## Triple tensors and spin–quasispin complementarity

Consider one shell of electrons with spin $s=\tfrac12$ and integer orbital angular momentum $l\ge1$, and put $\Omega=2l+1$ and $\hbar=1$. The operators $c^\dagger_{m_sm}$ and $c_{m_sm}$ create and annihilate an electron with spin projection $m_s$ (also written $\uparrow,\downarrow$) and orbital projection $m$. They obey the canonical anticommutation relations. The configurations $l^N$ with $0\le N\le2\Omega$ together form a Fock space of dimension $2^{2\Omega}$, on which $\mathbf S$ and $\mathbf L$ are the total spin and orbital angular momentum. Group names refer to Lie algebras, so spinor representations are included.

Clebsch–Gordan coefficients have the Condon–Shortley phases, and the Wigner–Eckart theorem is written

$$\langle jm|T^{(k)}_\rho|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&\rho&m'\end{pmatrix}\langle j\Vert T^{(k)}\Vert j'\rangle. \tag{1}$$

For $j'=j$, $m'=m$ and $\rho=0$, the factor in front of the reduced element is, for ranks 0 and 1,

$$f_0(j,m)=\frac1{\sqrt{2j+1}},\qquad f_1(j,m)=\frac{m}{\sqrt{j(j+1)(2j+1)}}, \tag{2}$$

with $f_1(0,0)=0$.

### Problem 1. One tensor for creation and annihilation

The operators $\tilde c_{m_sm}=(-1)^{s+l-m_s-m}c_{-m_s,-m}$ transform under $\mathbf S$ and $\mathbf L$ like $c^\dagger_{m_sm}$. Define the quasispin $\mathbf Q$ by

$$Q_+=\sum_m(-1)^{l-m}c^\dagger_{\uparrow m}c^\dagger_{\downarrow,-m},\qquad Q_-=Q_+^\dagger,\qquad Q_z=\tfrac12(N-\Omega). \tag{3}$$

Show that $\mathbf Q$ is an angular momentum that commutes with $\mathbf S$ and $\mathbf L$. Show that $c^\dagger$ and $\tilde c$ are the components $m_q=+\tfrac12$ and $m_q=-\tfrac12$ of one tensor $A^{(qsl)}$ of quasispin rank $q=\tfrac12$, and find the anticommutators of its components.

**Solution.** Each term of $Q_+$ involves its own pair of spin-orbitals $\alpha,\beta$, and for one pair $[c^\dagger_\alpha c^\dagger_\beta,c_\beta c_\alpha]=c^\dagger_\alpha c_\alpha+c^\dagger_\beta c_\beta-1$. The sum over the $\Omega$ pairs gives $[Q_+,Q_-]=2Q_z$. Since $Q_\pm$ changes $N$ by $\pm2$, also $[Q_z,Q_\pm]=\pm Q_\pm$. The operator $Q_+$ is $\sqrt{\Omega/2}$ times the product $c^\dagger c^\dagger$ coupled to spin 0 and orbital rank 0, so $\mathbf Q$ commutes with $\mathbf S$ and $\mathbf L$.

With the signs of $m_q$ and $m_s$ as the first two indices, the components $A_{m_qm_sm}$ are

$$\begin{aligned}A_{++m}&=c^\dagger_{\uparrow m},&A_{-+m}&=(-1)^{l-m}c_{\downarrow,-m},\\A_{+-m}&=c^\dagger_{\downarrow m},&A_{--m}&=-(-1)^{l-m}c_{\uparrow,-m}.\end{aligned} \tag{4}$$

The identity $[c^\dagger_\alpha c^\dagger_\beta,c_\gamma]=\delta_{\beta\gamma}c^\dagger_\alpha-\delta_{\alpha\gamma}c^\dagger_\beta$ and its adjoint give

$$[Q_\pm,A_{\mp,m_sm}]=A_{\pm,m_sm},\qquad[Q_\pm,A_{\pm,m_sm}]=0,$$

and counting electrons gives $[Q_z,A_{m_qm_sm}]=m_qA_{m_qm_sm}$. These are the defining relations of a tensor of rank $\tfrac12$. Thus $A^{(qsl)}$ is a triple tensor with $4\Omega=8l+4$ components.

Write $\xi=(m_q,m_s,m)$ and $\eta=(m_q',m_s',m')$. From (4),

$$\{A_\xi,A_\eta\}=g_{\xi\eta}=-\epsilon_{m_qm_q'}\,\epsilon_{m_sm_s'}\,(-1)^{l-m}\delta_{m,-m'}, \tag{5}$$

where $\epsilon_{+-}=-\epsilon_{-+}=1$ and $\epsilon_{++}=\epsilon_{--}=0$. The form $g$ is symmetric, because it is the product of two antisymmetric forms and a symmetric one. Quasispin and spin enter it in the same way.

### Problem 2. The coupled products generate SO(8l+4)

Define $X^{(K\kappa k)}=(AA)^{(K\kappa k)}$ by

$$X^{(K\kappa k)}_{\mu\nu\rho}=\sum_{\xi\eta}\langle\tfrac12m_q\,\tfrac12m_q'|K\mu\rangle\langle\tfrac12m_s\,\tfrac12m_s'|\kappa\nu\rangle\langle lm\,lm'|k\rho\rangle A_\xi A_\eta, \tag{6}$$

with $K,\kappa=0,1$ and $k=0,\dots,2l$. Evaluate the products with $K+\kappa+k$ even, and show that those with $K+\kappa+k$ odd generate $SO(8l+4)$.

**Solution.** The exchange of $\xi$ and $\eta$ multiplies the three coefficients by $(-1)^{1-K}(-1)^{1-\kappa}(-1)^{2l-k}=(-1)^{K+\kappa+k}$.

For an even sum, $A_\xi A_\eta$ may therefore be replaced by $\tfrac12g_{\xi\eta}$. By (5), $g_{\xi\eta}$ is $-2\sqrt\Omega$ times the product of the three coefficients for $K=\kappa=k=0$. Orthonormality of the coefficients then gives $X^{(000)}=-\sqrt\Omega$, and all other even products vanish.

For an odd sum, $A_\xi A_\eta$ may be replaced by $Y_{\xi\eta}=\tfrac12[A_\xi,A_\eta]$. The coupling is an orthogonal transformation, so the odd products span the same space as the $Y_{\xi\eta}$. From (5),

$$[Y_{\xi\eta},A_\zeta]=g_{\eta\zeta}A_\xi-g_{\xi\zeta}A_\eta, \tag{7}$$

which is an infinitesimal transformation that preserves $g$. The Hermitian operators $c+c^\dagger$ and $i(c^\dagger-c)$ form a basis $\gamma_1,\dots,\gamma_{4\Omega}$ of the space of the $A_\xi$, with $\{\gamma_i,\gamma_j\}=2\delta_{ij}$. The $Y_{\xi\eta}$ thus span the products $\gamma_i\gamma_j$ with $i<j$, which generate the spinor representation of $SO(4\Omega)=SO(8l+4)$.

The numbers of operators agree. Odd $k$ goes with $(K,\kappa)=(0,0)$ or $(1,1)$, and even $k$ with $(1,0)$ or $(0,1)$. The sum of $2k+1$ is $l\Omega$ over odd $k$ and $(l+1)\Omega$ over even $k$, so the number of components is

$$(1+9)\,l\Omega+(3+3)(l+1)\Omega=\tfrac12(8l+4)(8l+3).$$

The generators change $N$ by 0 or $\pm2$. The states of even $N$ and those of odd $N$ carry the two half-spinor representations, each of dimension $2^{4l+1}$.

### Problem 3. The meaning of the generators and the subgroup

Let $u^{(k)}$ be the one-electron orbital tensor with $\langle l\Vert u^{(k)}\Vert l\rangle=1$, and define the sums over electrons

$$U^{(k)}_\rho=\sum_iu^{(k)}_\rho(i),\qquad V^{(k)}_\rho=\sum_is_z(i)\,u^{(k)}_\rho(i).$$

Express the generators $X^{(K\kappa k)}_{00\rho}$ through these operators, and establish the chain

$$SO(8l+4)\supset SU_Q(2)\times SU_S(2)\times SO(2l+1). \tag{8}$$

**Solution.** For a fixed spin projection $\sigma$ put $\bar c_{\sigma m}=(-1)^{l-m}c_{\sigma,-m}$, and let square brackets denote orbital coupling to rank $k$ and component $\rho$. Equation (1) and the symmetries of the $3j$ symbol give

$$(-1)^{l+m'}\langle lm\,l,-m'|k\rho\rangle=\sqrt{2k+1}\,\langle lm|u^{(k)}_\rho|lm'\rangle .$$

Hence $[c^\dagger_\sigma\bar c_\sigma]=Z_\sigma$, where $Z_\sigma$ is $\sqrt{2k+1}$ times the part of $U^{(k)}_\rho$ that acts on electrons of spin $\sigma$. Anticommuting the two factors gives $[\bar c_\sigma c^\dagger_\sigma]=\sqrt\Omega\,\delta_{k0}-(-1)^kZ_\sigma$.

The coefficient $\langle\tfrac12m_q\,\tfrac12,-m_q|K0\rangle$ is $1/\sqrt2$ for $m_q=\tfrac12$ and $-(-1)^K/\sqrt2$ for $m_q=-\tfrac12$, and likewise for the spin. Therefore

$$\begin{aligned}2X^{(K\kappa k)}_{00\rho}={}&[A_{++}A_{--}]+(-1)^{K+\kappa}[A_{--}A_{++}]\\&-(-1)^\kappa[A_{+-}A_{-+}]-(-1)^K[A_{-+}A_{+-}].\end{aligned}$$

Insert $A_{--}=-\bar c_\uparrow$, $A_{-+}=\bar c_\downarrow$ and $(-1)^{K+\kappa}=-(-1)^k$. The first line becomes $-2Z_\uparrow+\sqrt\Omega\,\delta_{k0}$, and the second becomes $(-1)^\kappa(-2Z_\downarrow+\sqrt\Omega\,\delta_{k0})$. The result is

$$\begin{aligned}X^{(K0k)}_{00\rho}&=-\sqrt{2k+1}\,U^{(k)}_\rho+\sqrt\Omega\,\delta_{k0},\\X^{(K1k)}_{00\rho}&=-2\sqrt{2k+1}\,V^{(k)}_\rho,\end{aligned} \tag{9}$$

where $K$ is fixed by the condition that $K+\kappa+k$ be odd. For even $k>0$, $U^{(k)}$ is a component of a quasispin vector and $V^{(k)}$ is a quasispin scalar. For odd $k$ the roles are reversed.

Now $u^{(0)}=1/\sqrt\Omega$, and the orbital angular momentum of one electron is $\sqrt{l(l+1)\Omega}\,u^{(1)}$. Equation (9) gives the $z$ components of

$$\mathbf Q=-\tfrac12\sqrt\Omega\,X^{(100)},\quad\mathbf S=-\tfrac12\sqrt\Omega\,X^{(010)},\quad\mathbf L=-\sqrt{\tfrac13l(l+1)\Omega}\;X^{(001)}, \tag{10}$$

and the other components follow by commutation with the ladder operators.

By (5) and (7), a generator acts as the unit matrix on each index of $A$ in which its rank is zero. The $X^{(00k)}$ with odd $k$ therefore act on the index $m$ and leave $m_q$ and $m_s$ untouched. They preserve the symmetric form $(-1)^{l-m}\delta_{m,-m'}$, and their number $l(2l+1)$ is the dimension of $SO(2l+1)$, so they generate this group. The three sets $X^{(100)}$, $X^{(010)}$ and $X^{(00k)}$ act on different indices and commute with one another, which proves (8). By (10), $SO(2l+1)$ contains the orbital rotations.

### Problem 4. The label W in terms of Q and S

An irreducible representation of $SO(2l+1)$ is labelled by its highest weight $W=(w_1\dots w_l)$. Write $W=(2^a1^b)$ when $a$ entries equal 2, $b$ entries equal 1 and the rest vanish. Find $W$ for the states of given $Q$ and $S$, show that each $W$ of the shell occurs twice, and list the result for $l=3$.

Use two theorems of Weyl on tensors in $\Omega$ dimensions.

1. The orbital parts of the antisymmetric $N$-electron states of spin $S$ form one irreducible tensor space of $U(\Omega)$. Its Young diagram has two columns, of lengths $N/2+S$ and $N/2-S$.
2. If the first two columns of a diagram have total length at most $\Omega$, its traceless tensors form one irreducible representation of $O(\Omega)$. For $\Omega=2l+1$ this stays irreducible under $SO(\Omega)$. The highest weight is the list of row lengths, after a first column of length $r>l$ has been replaced by one of length $\Omega-r$.

**Solution.** The lowest member $\psi$ of a quasispin multiplet has $M_Q=-Q$ and $Q_-\psi=0$. Its electron number is the seniority

$$v=\Omega-2Q .$$

The operator $Q_-$ removes a spin-singlet pair whose orbital indices are contracted with the symmetric form $(-1)^{l-m}\delta_{m,-m'}$. In an antisymmetric state, this orbital contraction itself forces the pair to be a singlet. The condition $Q_-\psi=0$ therefore says that the orbital tensors of $\psi$ are traceless.

With $N=v$, the two columns have the lengths

$$r_1=l+\tfrac12-Q+S,\qquad r_2=l+\tfrac12-Q-S,$$

and $r_1+r_2=v\le\Omega$, so the second theorem applies. Since $r_2$ is a non-negative integer, the allowed pairs $(Q,S)$ are those for which $Q+S$ is half an odd integer not exceeding $l+\tfrac12$. In particular $Q\ne S$. Each allowed pair carries one irreducible representation $W$, and this is the same for all $M_Q$ because $\mathbf Q$ commutes with $SO(2l+1)$.

If $Q>S$, then $r_1\le l$, and the diagram has $r_2$ rows of length 2 and $r_1-r_2=2S$ rows of length 1. If $Q<S$, then $r_1>l$ is replaced by $l+\tfrac12+Q-S$, which leaves $2Q$ rows of length 1. Both cases are contained in

$$W=(2^a1^b),\qquad a=l+\tfrac12-Q-S,\qquad b=\min(2S,2Q). \tag{11}$$

Conversely, for given $a$ and $b$ with $a+b\le l$, the smaller of $Q$ and $S$ is $b/2$ and the larger is $l+\tfrac12-a-b/2$. Each such $W$ thus occurs in two multiplets of the subgroup (8), which differ by the exchange of $Q$ and $S$. Their seniorities $\Omega-2Q$ and $\Omega-2S$ differ by an odd number, so one multiplet lies in each half-spinor representation.

For $l=3$, Weyl's dimension formula reads

$$\dim W=\prod_i\frac{x_i}{y_i}\prod_{i<j}\frac{x_i^2-x_j^2}{y_i^2-y_j^2},\qquad x_i=w_i+y_i,\qquad(y_1,y_2,y_3)=(\tfrac52,\tfrac32,\tfrac12).$$

The table lists the multiplet with $Q>S$, its seniority $v$, the seniority $v'$ of its partner, and the number of states $(2Q+1)(2S+1)\dim W$ in either of the two.

| $W$ | $(Q,S)$ | $v$ | $v'$ | $\dim W$ | states |
|---|---|---|---|---|---|
| $(000)$ | $(\tfrac72,0)$ | 0 | 7 | 1 | 8 |
| $(100)$ | $(3,\tfrac12)$ | 1 | 6 | 7 | 98 |
| $(110)$ | $(\tfrac52,1)$ | 2 | 5 | 21 | 378 |
| $(111)$ | $(2,\tfrac32)$ | 3 | 4 | 35 | 700 |
| $(200)$ | $(\tfrac52,0)$ | 2 | 7 | 27 | 162 |
| $(210)$ | $(2,\tfrac12)$ | 3 | 6 | 105 | 1050 |
| $(211)$ | $(\tfrac32,1)$ | 4 | 5 | 189 | 2268 |
| $(220)$ | $(\tfrac32,0)$ | 4 | 7 | 168 | 672 |
| $(221)$ | $(1,\tfrac12)$ | 5 | 6 | 378 | 2268 |
| $(222)$ | $(\tfrac12,0)$ | 6 | 7 | 294 | 588 |

The last column adds up to 8192. With the partners there are 16384 states, which is the dimension of the Fock space.

### Problem 5. The operator that exchanges spin and quasispin

Construct a unitary operator $\mathcal C$ with $\mathcal C^2=1$ and

$$\mathcal CA_{m_qm_sm}\mathcal C^{-1}=A_{m_sm_qm}, \tag{12}$$

and find its action on the generators.

**Solution.** Put $d^\dagger_{\uparrow m}=c^\dagger_{\uparrow m}$ and $d^\dagger_{\downarrow m}=(-1)^{l-m}c_{\downarrow,-m}$. These operators and their adjoints obey the canonical anticommutation relations. Their vacuum is the state with all spin-down orbitals filled and all spin-up orbitals empty. Let $\mathcal C$ map each occupation-number state built with the $c^\dagger$ to the corresponding state built with the $d^\dagger$. It maps one orthonormal basis to another and is therefore unitary, with $\mathcal Cc^\dagger\mathcal C^{-1}=d^\dagger$.

By (4), $\mathcal C$ leaves $A_{++m}$ and $A_{--m}$ unchanged and interchanges $A_{+-m}$ with $A_{-+m}$, which is (12). Its square commutes with all $A_\xi$. These act irreducibly on the Fock space, so $\mathcal C^2$ is a phase factor by Schur's lemma. We choose the overall phase of $\mathcal C$ so that $\mathcal C^2=1$.

Apply (12) to both factors in (6) and rename the summation indices. The first two coefficients change places, and

$$\mathcal CX^{(K\kappa k)}_{\mu\nu\rho}\mathcal C^{-1}=X^{(\kappa Kk)}_{\nu\mu\rho}. \tag{13}$$

By (10), $\mathcal C$ interchanges $\mathbf Q$ and $\mathbf S$. It commutes with the generators $X^{(00k)}$ of $SO(2l+1)$ and hence with $\mathbf L$. It therefore maps the two multiplets of each $W$ onto each other; we call them complementary.

In terms of occupation numbers, $\mathcal C$ keeps $N_\uparrow$ and replaces $N_\downarrow$ by $\Omega-N_\downarrow$. This interchanges $M_Q=\tfrac12(N_\uparrow+N_\downarrow-\Omega)$ and $M_S=\tfrac12(N_\uparrow-N_\downarrow)$.

### Problem 6. Reduced elements in complementary multiplets

Write the states as $|QM_Q,SM_S,\Gamma M\rangle$, with the quasispin labels in the first place and the spin labels in the second. Here $\Gamma=(W\tau L)$, $\tau$ distinguishes repeated values of $L$ within $W$, and $M$ is the projection of $\mathbf L$. Relate the reduced elements of $X^{(K\kappa k)}$ to those of $X^{(\kappa Kk)}$.

**Solution.** Choose bases with standard ladder phases for the multiplets with $Q>S$, and define the bases of their partners by

$$\mathcal C|QM_Q,SM_S,\Gamma M\rangle=|SM_S,QM_Q,\Gamma M\rangle. \tag{14}$$

The new states have standard ladder phases too, because $\mathcal C$ interchanges $Q_\pm$ with $S_\pm$ and commutes with $L_\pm$. Since $\mathcal C^2=1$, equation (14) then holds for $Q<S$ as well.

Applying (1) in each of the three spaces defines the triply reduced element:

$$\begin{aligned}&\langle QM_Q,SM_S,\Gamma M|X^{(K\kappa k)}_{\mu\nu\rho}|Q'M_Q',S'M_S',\Gamma'M'\rangle\\&\quad=(-1)^{Q-M_Q+S-M_S+L-M}\begin{pmatrix}Q&K&Q'\\-M_Q&\mu&M_Q'\end{pmatrix}\begin{pmatrix}S&\kappa&S'\\-M_S&\nu&M_S'\end{pmatrix}\\&\qquad\times\begin{pmatrix}L&k&L'\\-M&\rho&M'\end{pmatrix}\langle QS\Gamma|||X^{(K\kappa k)}|||Q'S'\Gamma'\rangle.\end{aligned} \tag{15}$$

Insert $\mathcal C^{-1}\mathcal C$ on both sides of the operator. By (13) and (14), the matrix element equals that of $X^{(\kappa Kk)}_{\nu\mu\rho}$ between the complementary states. The expansion (15) of this second element contains the same phase and the same three $3j$ symbols, with the first two in reverse order. Cancelling them gives

$$\boxed{\langle QS\Gamma|||X^{(K\kappa k)}|||Q'S'\Gamma'\rangle=\langle SQ\Gamma|||X^{(\kappa Kk)}|||S'Q'\Gamma'\rangle.} \tag{16}$$

An element with the same labels $Q,S,\Gamma$ on both sides does not depend on the phase convention (14).

For even $k$, equation (16) equates the reduced elements of $X^{(10k)}$ to those of $X^{(01k)}$ in the complementary multiplets. By (9) and (13), the corresponding operator statement for even $k>0$ is

$$\mathcal CV^{(k)}_\rho\mathcal C^{-1}=\tfrac12U^{(k)}_\rho. \tag{17}$$

Within one multiplet, (2) and (15) make the elements of this $U^{(k)}$ proportional to $M_Q=\tfrac12(N-\Omega)$, so they vanish in the half-filled shell. Under $\mathcal C$ this becomes the proportionality of the elements of $V^{(k)}$ to $M_S$. For odd $k$, each of $X^{(00k)}$ and $X^{(11k)}$ has equal reduced elements in complementary multiplets.

### Problem 7. The pair with W = (10…0)

Find the matrices of $U^{(k)}$ and $V^{(k)}$, $k>0$, in both multiplets with $W=(10\dots0)$, starting from the states of a single electron.

**Solution.** Here $a=0$ and $b=1$, so $(Q,S)=(l,\tfrac12)$ or $(\tfrac12,l)$. The representation $W$ is that of one electron and contains the single value $L=l$. The first multiplet consists of one doublet term in each of $l^1,l^3,\dots,l^{4l+1}$. The second consists of one term of spin $l$ in $l^{2l}$ and one in $l^{2l+2}$. In each of these terms, let $u^{(k)}$ denote the matrix in $M$ that has reduced element 1.

A single spin-up electron has $Q=l$, $M_Q=-l$ and $M_S=\tfrac12$. On its states, (9) reduces every generator $X^{(K\kappa k)}_{00\rho}$ with $k>0$ to $-\sqrt{2k+1}\,u^{(k)}_\rho$. Call $R^{(k)}_{K\kappa}$ the triply reduced element in the multiplet $(l,\tfrac12)$. Equation (15) gives

$$f_K(l,-l)\,f_\kappa(\tfrac12,\tfrac12)\,R^{(k)}_{K\kappa}=-\sqrt{2k+1}.$$

With $f_1(l,-l)=-\sqrt{l/[(l+1)\Omega]}$ and $f_1(\tfrac12,\tfrac12)=1/\sqrt6$, the values for even $k>0$ are

$$R^{(k)}_{10}=\sqrt{\frac{2(2k+1)(l+1)\Omega}{l}},\qquad R^{(k)}_{01}=-\sqrt{6(2k+1)\Omega}, \tag{18}$$

and those for odd $k$ are

$$R^{(k)}_{00}=-\sqrt{2(2k+1)\Omega},\qquad R^{(k)}_{11}=\sqrt{\frac{6(2k+1)(l+1)\Omega}{l}}. \tag{19}$$

For other projections in the same multiplet, the ratios of the factors (2) give

$$X^{(K\kappa k)}_{00\rho}\to-\sqrt{2k+1}\,(-M_Q/l)^K(2M_S)^\kappa\,u^{(k)}_\rho .$$

In the multiplet $(\tfrac12,l)$ the reduced element is $R^{(k)}_{\kappa K}$, by (16). It is multiplied by $f_K(\tfrac12,M_Q)f_\kappa(l,M_S)$, so that

$$X^{(K\kappa k)}_{00\rho}\to-\sqrt{2k+1}\,(2M_Q)^K(-M_S/l)^\kappa\,u^{(k)}_\rho .$$

A factor with exponent zero stands for 1. By (9), each operator is then $u^{(k)}_\rho$ times the following factor.

| operator | $(K,\kappa)$ | multiplet $(l,\tfrac12)$ | multiplet $(\tfrac12,l)$ |
|---|---|---|---|
| $U^{(k)}$, even $k>0$ | $(1,0)$ | $-M_Q/l$ | $2M_Q$ |
| $V^{(k)}$, even $k>0$ | $(0,1)$ | $M_S$ | $-M_S/(2l)$ |
| $U^{(k)}$, odd $k$ | $(0,0)$ | $1$ | $1$ |
| $V^{(k)}$, odd $k$ | $(1,1)$ | $-M_QM_S/l$ | $-M_QM_S/l$ |

A determinant confirms the last column. The state of $l^{2l}$ with $M_S=l$ and orbital projection $M$ has all spin-up orbitals filled except $m=-M$. Since $u^{(k)}_0$ is traceless for $k>0$, the expectation value of $U^{(k)}_0$ is

$$-\langle l,-M|u^{(k)}_0|l,-M\rangle=-(-1)^k\langle lM|u^{(k)}_0|lM\rangle,$$

and that of $V^{(k)}_0$ is half as much. The table gives the same values for $M_Q=-\tfrac12$ and $M_S=l$.

### Problem 8. The terms ²F of Ce³⁺ and ⁷F of Eu³⁺

Describe Ce³⁺ by the term $4f^1\,{}^2F$ and Eu³⁺ by the term $4f^6\,{}^7F$, both in pure $LS$ coupling.

(a) Show that the two terms belong to complementary multiplets, and give the reduced elements of $X^{(10k)}$ and $X^{(01k)}$ for $k=2,4,6$.

(b) Add spin–orbit coupling and an axial field,

$$H=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i+B\sum_iP_2(\cos\theta_i),$$

where $\zeta>0$ and $B$ include the radial integrals and $P_2$ is the Legendre polynomial. Project $H$ onto each term and find the levels $J$ for $B=0$. Find the splitting of ${}^2F_{5/2}$ and ${}^7F_1$ to first order in $B$. For numbers use a model with the assumed parameters $\zeta$ = 600 cm⁻¹ for $f^1$, $\zeta$ = 1200 cm⁻¹ for $f^6$, and $B$ = 100 cm⁻¹ for both.

**Solution.** (a) For $l=3$, Problem 4 requires $Q+S\le\tfrac72$. The term ${}^2F$ of $f^1$ has $S=\tfrac12$ and $M_Q=-3$, so $Q=3$. The term ${}^7F$ of $f^6$ has $S=3$ and $M_Q=-\tfrac12$, so $Q=\tfrac12$. In both cases (11) gives $a=0$ and $b=1$, that is, $W=(100)$.

The operator $\mathcal C$ takes the Ce³⁺ states with $M_S=-\tfrac12$ to the Eu³⁺ states with $M_S=-3$ and the same $M$. It takes those with $M_S=+\tfrac12$ to the states of $f^8\,{}^7F$ with $M_S=-3$. Equations (16) and (18) give the triply reduced elements:

| $k$ | $X^{(10k)}$ in ${}^2F$ and $X^{(01k)}$ in ${}^7F$ | $X^{(01k)}$ in ${}^2F$ and $X^{(10k)}$ in ${}^7F$ |
|---|---|---|
| 2 | 9.66 | -14.49 |
| 4 | 12.96 | -19.44 |
| 6 | 15.58 | -23.37 |

The ratio $R^{(k)}_{01}/R^{(k)}_{10}=-\sqrt{3l/(l+1)}=-\tfrac32$ is the same for all three ranks.

By the table of Problem 7, $U^{(k)}$ with $k=2,4,6$ acts as $+u^{(k)}$ in Ce³⁺ and as $-u^{(k)}$ in Eu³⁺. The spin-weighted tensor $V^{(k)}$ acts as $M_Su^{(k)}$ in Ce³⁺ and as $-\tfrac16M_Su^{(k)}$ in Eu³⁺. As (17) requires, the factor $-1$ of $U^{(k)}$ in Eu³⁺ is twice that of $V^{(k)}$ in Ce³⁺ at $M_S=-\tfrac12$. Likewise, the factor $+1$ of $U^{(k)}$ in Ce³⁺ is twice that of $V^{(k)}$ in Eu³⁺ at $M_S=-3$.

(b) The operator $\sum_is_z(i)l_z(i)$ equals $\sqrt{l(l+1)\Omega}\,V^{(1)}_0$, so it acts in both multiplets as $-\tfrac13M_QS_zL_z$. The Wigner–Eckart theorem in the spin and orbital spaces extends this to the other components. The spin–orbit operator thus becomes $\lambda\,\mathbf L\cdot\mathbf S$, with

$$\lambda=-\tfrac13M_Q\,\zeta,\qquad\lambda({}^2F)=\zeta,\qquad\lambda({}^7F)=\tfrac16\zeta .$$

With $\mathbf L\cdot\mathbf S=\tfrac12[J(J+1)-L(L+1)-S(S+1)]$, the levels are

$$E({}^2F_{5/2})=-2\zeta,\qquad E({}^2F_{7/2})=\tfrac32\zeta,\qquad E({}^7F_J)=\zeta\left[\tfrac1{12}J(J+1)-2\right],$$

where $J=0,\dots,6$. Both terms extend from $-2\zeta$ to $\tfrac32\zeta$, each in units of its own $\zeta$. In the model, ${}^2F_{7/2}$ lies 2100 cm⁻¹ above ${}^2F_{5/2}$. The levels ${}^7F_1$ and ${}^7F_6$ lie 200 cm⁻¹ and 4200 cm⁻¹ above ${}^7F_0$.

The axial field is a multiple of $U^{(2)}_0$. For one $f$ electron,

$$\langle lm|P_2|lm\rangle=\frac{l(l+1)-3m^2}{(2l-1)(2l+3)}=\frac{4-m^2}{15}.$$

By part (a), the field therefore acts as $+B(4-L_z^2)/15$ in ${}^2F$ and as $-B(4-L_z^2)/15$ in ${}^7F$. It conserves $M_J$, and as a tensor of rank 2 its first-order shifts within a level are proportional to $3M_J^2-J(J+1)$. One state of each level fixes the constant.

The state $J=M_J=\tfrac52$ of ${}^2F$ contains $M=3$ with weight $\tfrac67$ and $M=2$ with weight $\tfrac17$. Its shift is $\tfrac67B(4-9)/15=-\tfrac27B$. In the state $J=1$, $M_J=0$ of ${}^7F$, the weights $\langle3M\,3,-M|10\rangle^2$ are proportional to $M^2$. Hence $\langle L_z^2\rangle=\sum M^4/\sum M^2=7$, and the shift is $\tfrac15B$. It follows that

$$\Delta E({}^2F_{5/2})=-\frac B{35}\left(3M_J^2-\frac{35}4\right),\qquad\Delta E({}^7F_1)=-\frac B{10}\left(3M_J^2-2\right).$$

In the model, the doublets $M_J=\pm\tfrac12,\pm\tfrac32,\pm\tfrac52$ of the Ce³⁺ level ${}^2F_{5/2}$ shift by 22.9, 5.7 and -28.6 cm⁻¹. The Eu³⁺ level ${}^7F_1$ splits into a state $M_J=0$ shifted by 20.0 cm⁻¹ and a doublet $M_J=\pm1$ shifted by -10.0 cm⁻¹.

The plot below compares these first-order shifts of ${}^7F_1$, as functions of $B$ at $\zeta$ = 1200 cm⁻¹, with those found by diagonalizing the projected operator $\tfrac16\zeta\,\mathbf L\cdot\mathbf S-B(4-L_z^2)/15$ in the whole term ${}^7F$. The two nearly coincide at the model value $B$ = 100 cm⁻¹. In stronger fields both components fall below their straight lines, because the field mixes in levels of higher $J$.

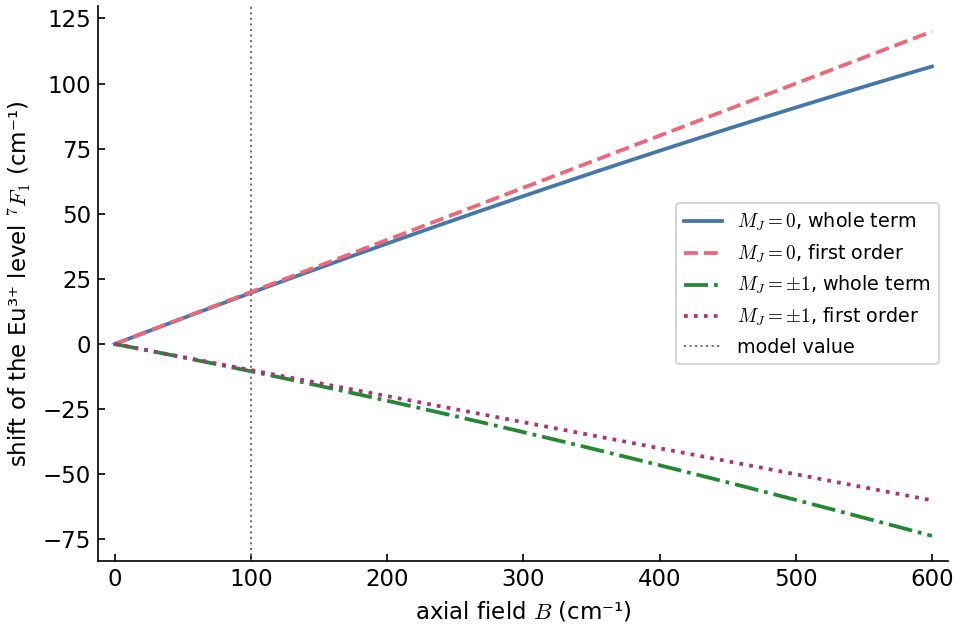

